Slip jump of a slowly pulled microshuttle

PROBLEM

A silicon nitride slider rests on a flat chip surface. One end of a linear spring is attached to it; a drive pulls the other end along the surface at a constant low speed.

Data
- static friction limit: Fs = 20 µN
- kinetic friction: Fk = 12 µN
- spring constant: k = 5 N/m
- drive speed: v = 10 µm/s
- slider mass, an assumed value: m = 2 × 10⁻¹⁰ kg

Model
- The motion is along one line. The slider is rigid, the spring massless.
- At rest, friction balances any spring force of magnitude up to Fs, in either direction. This limit holds from the instant at which the slider stops.
- In motion, friction has the constant magnitude Fk and opposes the velocity, with 0 < Fk < Fs.
- There is no other damping.
- At the start the slider is at rest and the spring is relaxed.

Find
(a) the length of one jump and the spring force after it, with the drive held still during the slip;
(b) whether the slider stays at rest after the jump;
(c) the duration of the slip and the peak speed;
(d) the energy balance of one jump;
(e) the sequence of positions for the first three jumps;
(f) the change in the results when the drive keeps moving during the slip;
(g) the drive speed at which the jump is longer than in (a) by a fraction 0.01;
(h) the time average of the spring force over one full cycle.

SOLUTION

Conventions

X is the drive position and x the slider position, both zero at the start and positive in the pulling direction. The force of the spring on the slider is

F = k(X − x),

positive when the spring is stretched. During a slip, u is the displacement of the slider since the slip began, and t is the time since then. Two abbreviations:

δ = (Fs − Fk)/k = (20 µN − 12 µN)/(5 N/m) = 1.60 µm

ω = √(k/m) = √(5 N/m / 2 × 10⁻¹⁰ kg) = 1.58 × 10⁵ s⁻¹ (angular frequency, in radians per second)

(a) Jump length and final force

While the slider sticks, x is constant and F rises with X. The slip begins at F = Fs. Friction then drops to Fk, so the net force is Fs − Fk > 0 and the slider accelerates forward.

With the drive held still, the spring force during the slip is F = Fs − ku. Newton's second law gives

m ü = Fs − ku − Fk = k(δ − u).

This is a harmonic oscillation about u = δ. With u = 0 and u̇ = 0 at t = 0:

u(t) = δ(1 − cos ωt)
u̇(t) = δω sin ωt

The velocity is positive for 0 < ωt < π, so the friction force keeps its sign over this interval. The velocity first returns to zero at ωt = π. There

Δx = 2δ = 2(Fs − Fk)/k.

The slider travels as far beyond the balance point u = δ as it started behind it. The spring force at the stop is

F₁ = Fs − kΔx = Fs − 2(Fs − Fk) = 2Fk − Fs.

Numbers:

Δx = 2 × (20 µN − 12 µN)/(5 N/m) = 3.20 µm

F₁ = 2 × 12 µN − 20 µN = 4 µN

The mass has dropped out of both results.

(b) Does it stick?

The slider stays at rest if |F₁| ≤ Fs. Two inequalities are needed:

- 2Fk − Fs ≤ Fs, which is the same as Fk ≤ Fs;
- 2Fk − Fs ≥ −Fs, which is the same as Fk ≥ 0.

Both follow from 0 < Fk < Fs. Sticking is therefore a consequence of the friction law stated in the model. Here |F₁| = 4 µN lies below Fs = 20 µN.

The sign of F₁ tells the state of the spring. For Fk > Fs/2 it is still stretched at the stop; for Fk < Fs/2 it is compressed. The data satisfy the first condition, so the spring remains stretched, by

F₁/k = 4 µN/(5 N/m) = 0.800 µm.

(c) Slip time and peak speed

From ωt = π:

t₁ = π/ω = π√(m/k) = 19.9 µs.

The speed peaks at ωt = π/2, where the spring force equals Fk:

u̇max = δω = (Fs − Fk)/√(km) = 0.253 m/s.

Both values depend on the assumed mass. A mass four times as large doubles t₁ and halves u̇max, while Δx and F₁ stay the same.

(d) Energy balance

Spring energy before the slip:

E₀ = Fs²/(2k) = 40 pJ

Spring energy after the slip:

E₁ = F₁²/(2k) = 1.60 pJ

The difference factorises:

E₀ − E₁ = (Fs − F₁)(Fs + F₁)/(2k)
= 2(Fs − Fk) × 2Fk/(2k)
= FkΔx.

The slider is at rest before and after, and the held drive does no work. The released spring energy therefore equals the work done against kinetic friction:

FkΔx = 12 µN × 3.20 µm = 38.4 pJ.

This gives a second route to the jump length. Equating the work of the spring, FsΔx − kΔx²/2, to FkΔx and dividing by Δx ≠ 0 gives Δx = 2(Fs − Fk)/k again.

(e) First three jumps

The first slip needs the full force Fs from a relaxed spring, hence a drive travel

Fs/k = 4 µm.

After each jump the spring force is F₁. Before the next slip it must rise to Fs, that is by Fs − F₁ = 2(Fs − Fk), hence the drive must travel

(Fs − F₁)/k = 2δ = 3.20 µm.

With the drive held still during each slip, the positions are:

Jump 1: X = 4 µm; x goes from 0 to 3.20 µm.
Jump 2: X = 7.20 µm; x goes from 3.20 µm to 6.40 µm.
Jump 3: X = 10.4 µm; x goes from 6.40 µm to 9.60 µm.

In each jump F falls from 20 µN to 4 µN. Plotted against X, the force is a sawtooth with period 2δ after the first rise.

(f) Drive moving during the slip

Now X grows by vt during the slip, with v > 0. The spring force is F = Fs + kvt − ku, and

m ü = k(δ + vt − u).

Measure the slider from the moving balance point: w = u − vt − δ. Since ẅ = ü,

ẅ = −ω²w.

The initial values are w = −δ and ẇ = −v. Hence

w(t) = −δ cos ωt − (v/ω) sin ωt

u(t) = δ(1 − cos ωt) + vt − (v/ω) sin ωt

u̇(t) = δω sin ωt + v(1 − cos ωt)
= 2 sin(ωt/2) [δω cos(ωt/2) + v sin(ωt/2)].

Define the speed ratio ε = v/(δω). The first zero of u̇ after t = 0 comes from the bracket, at tan(ωt/2) = −1/ε. With θ = ωt at the stop,

θ = π + 2 arctan ε.

Up to this point u̇ is positive, so the friction force has kept its sign.

The force at the stop follows without inserting θ. The quantity ẇ² + ω²w² is conserved. At the stop u̇ = 0, so ẇ = −v, as at the start. Therefore w² = δ² at the stop. The value w = −δ together with ẇ = −v recurs after a full period, ωt = 2π, which is later than θ. So w = +δ, and

u − vt = 2δ at the stop.

The final spring force is

F = Fs − k(u − vt) = Fs − 2kδ = 2Fk − Fs.

Result: in this model the force drop is the same for every constant drive speed v > 0. The sticking argument of (b) applies unchanged.

The jump itself becomes longer by the distance that the drive covers during the slip:

Δx(v) = 2δ + vθ/ω.

Numbers:

ε = 10 µm/s / (0.253 m/s) = 3.95 × 10⁻⁵, with both speeds taken in the same unit

vθ/ω = 0.199 nm

(vθ/ω)/(2δ) = 6.21 × 10⁻⁵

The last ratio is the relative error of the formula in (a) at the given drive speed and the assumed mass.

Durations at this speed:

stick: 2δ/v = 3.20 µm/(10 µm/s) = 0.320 s
slip: θ/ω = 19.9 µs
full cycle: T = 2δ/v + θ/ω = 0.320 s

Check: vT = 2δ + vθ/ω = Δx(v). Over a full cycle the slider advances as far as the drive.

(g) Speed for a given lengthening

Let p be the relative lengthening of the jump. From (f),

p = vθ/(2δω) = εθ/2 = ε(π/2 + arctan ε).

The right side rises steadily from zero with ε, so each p > 0 belongs to one speed. For p = 0.01 the numerical solution is ε = 0.00634, and

v = εδω = 0.00634 × 0.253 m/s = 1.60 mm/s.

This gives "slowly pulled" a definite meaning. The jump formula of (a) holds within the fraction p for all drive speeds up to this value, for the assumed mass.

How does the jump length depend on the drive speed? The plot shows Δx(v) from (f) and the held-drive value 2δ, for Fs = 20 µN, Fk = 12 µN, k = 5 N/m and the assumed mass m = 2 × 10⁻¹⁰ kg. The curve lies close to 2δ at low speeds and climbs clearly away from it beyond the marked speed, at which the lengthening is p = 0.01.

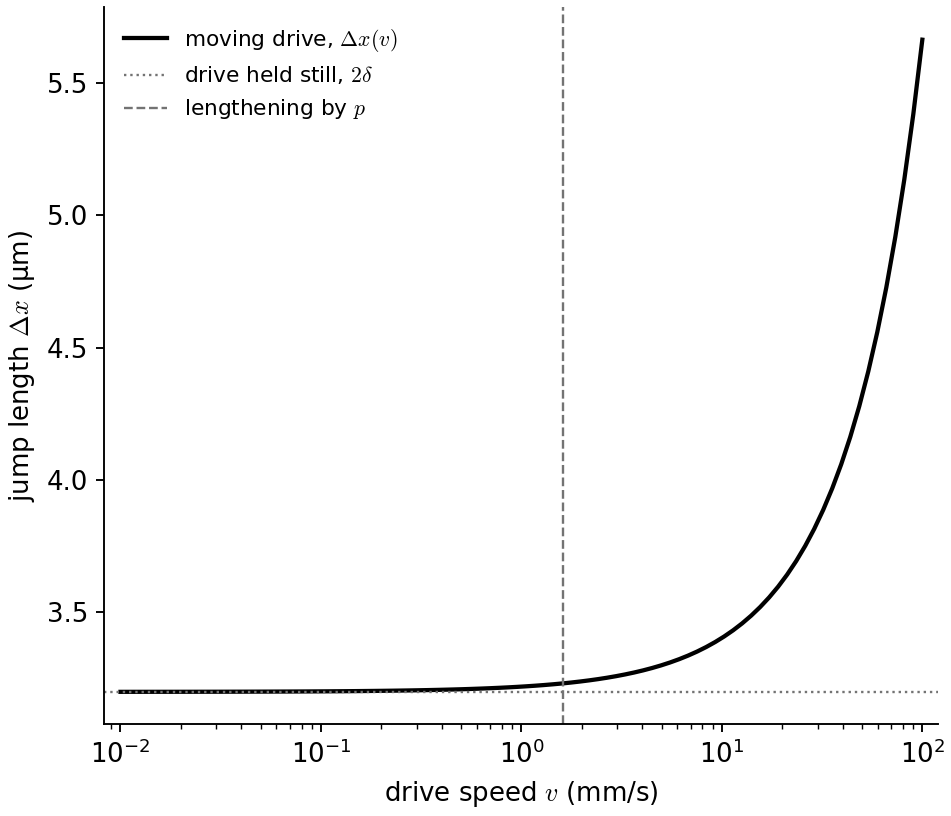

(h) Mean spring force

Stick phase: F rises linearly in time from 2Fk − Fs to Fs. Its mean is

[(2Fk − Fs) + Fs]/2 = Fk.

Slip phase: the slider has zero momentum at both ends. The time integral of the net force F − Fk therefore vanishes, and the mean of F is again Fk.

Both phases have the same mean, so the mean over the full cycle is

⟨F⟩ = Fk = 12 µN,

whatever their durations. The sawtooth of (e), with the drive held still during each slip, yields both friction forces. Its maximum is Fs. The midpoint between its maximum and minimum is Fk:

(20 µN + 4 µN)/2 = 12 µN.

ANSWERS

(a) Δx = 2(Fs − Fk)/k = 3.20 µm; the spring force falls from 20 µN to 2Fk − Fs = 4 µN.
(b) The slider sticks, since |2Fk − Fs| < Fs.
(c) Slip time 19.9 µs, peak speed 0.253 m/s, for the assumed mass.
(d) The spring releases 38.4 pJ, which is the friction work FkΔx.
(e) The slider stops at 3.20 µm, 6.40 µm and 9.60 µm.
(f) The force drop is unchanged; the jump grows by 0.199 nm.
(g) v = 1.60 mm/s.
(h) ⟨F⟩ = Fk = 12 µN.